\section*{Equilibrium density of a self-bound droplet in a Bose mixture}

\subsection*{Premises and conventions}

\begin{itemize}
\item Two bosonic components $i=1,2$ of equal mass $m$ at $T=0$, with conserved atom numbers $N_i$, volume $V$, densities $n_i=N_i/V$.
\item Contact interactions with $g_{ij}=4\pi\hbar^2a_{ij}/m$, where $a_{11},a_{22}>0$ and $a_{12}<0$.
\item The mixture lies just beyond the mean-field collapse line:
\begin{equation}
\delta a=a_{12}+\sqrt{a_{11}a_{22}}<0,\qquad
\epsilon=\frac{|\delta a|}{\sqrt{a_{11}a_{22}}}\to0 .
\end{equation}
Results are of leading order in $\epsilon$.
\item Fluctuations are treated to quadratic order (Bogoliubov theory).
\item The droplet is surrounded by vacuum and is so large that its interior is uniform and its surface energy is dropped.
\end{itemize}

\subsection*{Step 1: fluctuation Hamiltonian}

Let $\varepsilon_k=\hbar^2k^2/2m$ and $\rho_{i,\mathbf k}=\sum_{\mathbf p}a^\dagger_{i,\mathbf p+\mathbf k}a_{i,\mathbf p}$. The interaction is the normally ordered form of $\frac1{2V}\sum_{ij,\mathbf k}g_{ij}\rho_{i,\mathbf k}\rho_{j,-\mathbf k}$. Its $\mathbf k=0$ part depends on the total numbers and gives the mean-field energy density $\frac12\sum_{ij}g_{ij}n_in_j$. For $\mathbf k\neq0$, macroscopic occupation of the zero-momentum states gives
\begin{equation}
\rho_{i,\mathbf k}\simeq\sqrt{N_i}\,(a^\dagger_{i,\mathbf k}+a_{i,-\mathbf k}).
\end{equation}
With $G_{ij}=g_{ij}\sqrt{n_in_j}$ the quadratic Hamiltonian is
\begin{equation}
H_2=\sum_{\mathbf k\ne0}\Big\{\sum_i\varepsilon_k a^\dagger_{i\mathbf k}a_{i\mathbf k}
+\tfrac12\sum_{ij}G_{ij}\big[2a^\dagger_{i\mathbf k}a_{j\mathbf k}+a^\dagger_{i\mathbf k}a^\dagger_{j,-\mathbf k}+a_{i\mathbf k}a_{j,-\mathbf k}\big]\Big\}.
\end{equation}
Since the masses are equal, a real rotation of $(a_{1\mathbf k},a_{2\mathbf k})$ leaves the kinetic term unchanged. Choose the rotation that diagonalises $G$. Each eigenvalue $\lambda$ then has its own mode $b_{\mathbf k}$:
\begin{equation}
H_\lambda=\sum_{\mathbf k\ne0}\Big[(\varepsilon_k+\lambda)b^\dagger_{\mathbf k}b_{\mathbf k}+\tfrac{\lambda}{2}\big(b^\dagger_{\mathbf k}b^\dagger_{-\mathbf k}+b_{\mathbf k}b_{-\mathbf k}\big)\Big].
\end{equation}

\subsection*{Step 2: zero-point energy of one mode}

For $\lambda>0$ set $b_{\mathbf k}=\cosh\theta_k\,\beta_{\mathbf k}-\sinh\theta_k\,\beta^\dagger_{-\mathbf k}$. The terms $\beta\beta$ and $\beta^\dagger\beta^\dagger$ cancel if $\tanh2\theta_k=\lambda/(\varepsilon_k+\lambda)$. The constant left for each $\mathbf k$ is
\begin{equation}
(\varepsilon_k+\lambda)\sinh^2\theta_k-\lambda\sinh\theta_k\cosh\theta_k
=\tfrac12(E_k-\varepsilon_k-\lambda),\qquad E_k=\sqrt{\varepsilon_k^2+2\varepsilon_k\lambda}.
\end{equation}

The coupling in the mean-field term is the bare one. A pair with momenta $\pm\hbar\mathbf k$ has kinetic energy $2\varepsilon_k$, so the second Born approximation gives
\begin{equation}
g_{ij}^{\rm bare}=g_{ij}+\frac{g_{ij}^2}{V}\sum_{\mathbf k\ne0}\frac1{2\varepsilon_k}.
\end{equation}
Inserted in the mean-field energy, the second term adds $\frac12\sum_{\mathbf k}\sum_{ij}G_{ij}^2/(2\varepsilon_k)$. Because $\sum_{ij}G_{ij}^2=\operatorname{tr}G^2$ is the sum of the $\lambda^2$, each mode receives $\lambda^2/(2\varepsilon_k)$:
\begin{equation}
e_\lambda=\frac12\int\!\frac{d^3k}{(2\pi)^3}\Big[E_k-\varepsilon_k-\lambda+\frac{\lambda^2}{2\varepsilon_k}\Big].
\end{equation}
Substitute $\varepsilon_k=\lambda t^2$, that is $k=\sqrt{2m\lambda}\,t/\hbar$:
\begin{equation}
e_\lambda=\frac{m^{3/2}\lambda^{5/2}}{\sqrt2\,\pi^2\hbar^3}\,J,\qquad
J=\int_0^\infty\!\Big[t^3\sqrt{t^2+2}-t^4-t^2+\tfrac12\Big]dt .
\end{equation}
An antiderivative of the integrand is
\begin{equation}
\tfrac15(t^2+2)^{5/2}-\tfrac23(t^2+2)^{3/2}-\tfrac15t^5-\tfrac13t^3+\tfrac12t .
\end{equation}
For $t\to\infty$ its $t^5$, $t^3$ and $t$ terms cancel, and the rest vanishes. At $t=0$ it equals $-8\sqrt2/15$. Hence $J=8\sqrt2/15$ and
\begin{equation}
e_\lambda=\kappa\lambda^{5/2},\qquad \kappa=\frac{8m^{3/2}}{15\pi^2\hbar^3}.
\end{equation}

\subsection*{Step 3: the collapse line}

Since $g_{12}=-(1+\epsilon)\sqrt{g_{11}g_{22}}$,
\begin{equation}
\det G=-(2\epsilon+\epsilon^2)\,g_{11}g_{22}n_1n_2,\qquad
\operatorname{tr}G=g_{11}n_1+g_{22}n_2\equiv\Lambda .
\end{equation}
The eigenvalues obey $\lambda_-<0<\lambda_+$, so $\lambda_+>\Lambda\ge2\sqrt{g_{11}g_{22}n_1n_2}$. Dividing $|\det G|$ by $\lambda_+^2$ gives
\begin{equation}
|\lambda_-|/\lambda_+\le(2\epsilon+\epsilon^2)/4 .
\end{equation}
Scaling $\varepsilon_k=|\lambda_-|t^2$ shows that the lower mode contributes a constant times $\kappa|\lambda_-|^{5/2}$, which vanishes relative to the upper one as $\epsilon\to0$. In the same limit $\lambda_+\to\Lambda$. The Lee--Huang--Yang (LHY) energy density is therefore, at leading order,
\begin{equation}
e_{\rm LHY}=\kappa\,(g_{11}n_1+g_{22}n_2)^{5/2}.
\end{equation}

\subsection*{Step 4: the density ratio}

Put $u=\sqrt{g_{11}}\,n_1$ and $v=\sqrt{g_{22}}\,n_2$. Completing the square in the mean-field part gives
\begin{equation}
e=\tfrac12(u-v)^2-\epsilon uv+\kappa\Lambda^{5/2},\qquad
\Lambda=\sqrt{g_{11}}\,u+\sqrt{g_{22}}\,v .
\end{equation}
The chemical potentials $\mu_i=\partial e/\partial n_i$ are
\begin{align}
\mu_1&=\sqrt{g_{11}}\,\big[u-v-\epsilon v+\tfrac52\kappa\sqrt{g_{11}}\,\Lambda^{3/2}\big],\\
\mu_2&=\sqrt{g_{22}}\,\big[v-u-\epsilon u+\tfrac52\kappa\sqrt{g_{22}}\,\Lambda^{3/2}\big].
\end{align}
Moving one atom from the droplet to rest in the vacuum costs $-\mu_i$. Equilibrium requires $\mu_1\le0$ and $\mu_2\le0$. The LHY terms are positive, so $u-v\le\epsilon v$ and $v-u\le\epsilon u$, or
\begin{equation}
\frac1{1+\epsilon}\le\frac uv\le1+\epsilon .
\end{equation}
At leading order $u=v$, which means
\begin{equation}
\frac{n_1}{n_2}=\sqrt{\frac{g_{22}}{g_{11}}}=\sqrt{\frac{a_{22}}{a_{11}}} .
\end{equation}
The inequalities also bound the square: $\frac12(u-v)^2\le\frac12\epsilon(1+\epsilon)\,\epsilon uv$. It drops out against $\epsilon uv$.

\subsection*{Step 5: zero pressure}

With a free boundary the energy is stationary in $V$ at fixed $N_i$, so $P=-(\partial E/\partial V)_{N_i}=\sum_in_i\mu_i-e=0$. The mean-field part of $e$ is homogeneous of degree 2 in the densities and the LHY part of degree $5/2$. Euler's theorem gives $P=e_{\rm MF}+\frac32e_{\rm LHY}$. With $u=v$ and $s=\sqrt{g_{11}}+\sqrt{g_{22}}$,
\begin{equation}
-\epsilon u^2+\tfrac32\kappa(su)^{5/2}=0
\quad\Rightarrow\quad
u=\frac{4\epsilon^2}{9\kappa^2s^5}=\frac{25\pi^4\hbar^6\epsilon^2}{16\,m^3s^5}.
\end{equation}
Now $n_i=u/\sqrt{g_{ii}}$. The factors $4\pi\hbar^2/m$ from $s^5\sqrt{g_{ii}}$ combine to $(4\pi\hbar^2/m)^3$, and $\epsilon^2=\delta a^2/(a_{11}a_{22})$. Hence
\begin{equation}
\boxed{\,n_i=\frac{25\pi}{2^{10}}\,
\frac{\delta a^2}{a_{11}a_{22}\sqrt{a_{ii}}\,\big(\sqrt{a_{11}}+\sqrt{a_{22}}\big)^5}\,}
\end{equation}

\subsection*{Step 6: binding and stability}

\emph{Minimum.} Along $u=v$ the energy per atom is proportional to $-\epsilon u+\kappa s^{5/2}u^{3/2}$. Its derivative $-\epsilon+\frac32\kappa s^{5/2}u^{1/2}$ is negative below the solution and positive above it, so the solution is a minimum.

\emph{Binding.} At zero pressure $e_{\rm LHY}=\frac23\epsilon u^2$, so $e=-\frac13\epsilon u^2<0$. The droplet lies below the energy of separated atoms at rest.

\emph{Evaporation.} Write $u-v=\eta\epsilon u$ and $p=\sqrt{g_{11}}/s$. At leading order, zero pressure turns $\mu_1\le0$ and $\mu_2\le0$ into
\begin{equation}
\tfrac23-\tfrac53p\le\eta\le1-\tfrac53p .
\end{equation}
This interval has width $\frac13$ for every $p$, so compositions that satisfy both conditions exist.

\subsection*{Numerical illustration: symmetric mixture}

Let $a_{11}=a_{22}=a$ and $N_1=N_2$. Then $u=v$ and $p=\frac12$, and $\eta=0$ lies inside the interval $[-\frac16,\frac16]$. The denominator of the boxed result becomes $2^5a^5$, and the two equal densities add up to
\begin{equation}
n=n_1+n_2=\frac{25\pi}{2^{14}}\,\frac{\delta a^2}{a^5},\qquad
na^3=\frac{25\pi}{2^{14}}\,\epsilon^2 .
\end{equation}
The gas parameter $na^3$ vanishes with $\epsilon^2$, in keeping with the weak-coupling premise.

Take a model mixture with assumed scattering lengths $a=$ 3 nm and $a_{12}=-$3.15 nm. Then $|\delta a|=$ 0.15 nm and $\epsilon=$ 0.050. The total density is
\begin{center}
$n=$ 4.44 × 10¹⁴ cm$^{-3}$,
\end{center}
with 2.22 × 10¹⁴ cm$^{-3}$ in each component and $na^3=$ 1.20 × 10⁻⁵. The mass $m$ cancels from the density.

The minimum of the energy per atom deepens and moves to higher density as the attraction between the components grows. The curves show the leading-order energy per atom against the total density for three values of $a_{12}$, with $a=$ 3 nm and $n_1=n_2$ held fixed. The vertical line marks the equilibrium density calculated above for $a_{12}=-$3.15 nm, and it passes through the minimum of the corresponding curve.

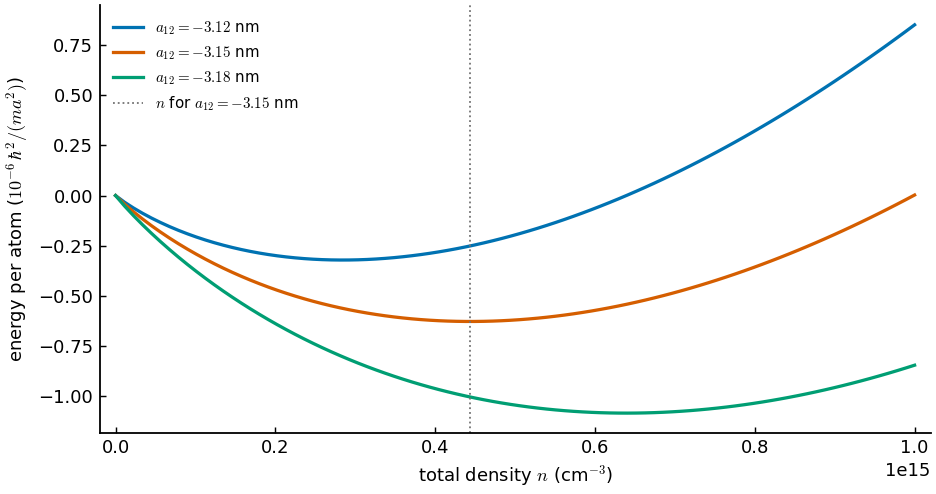

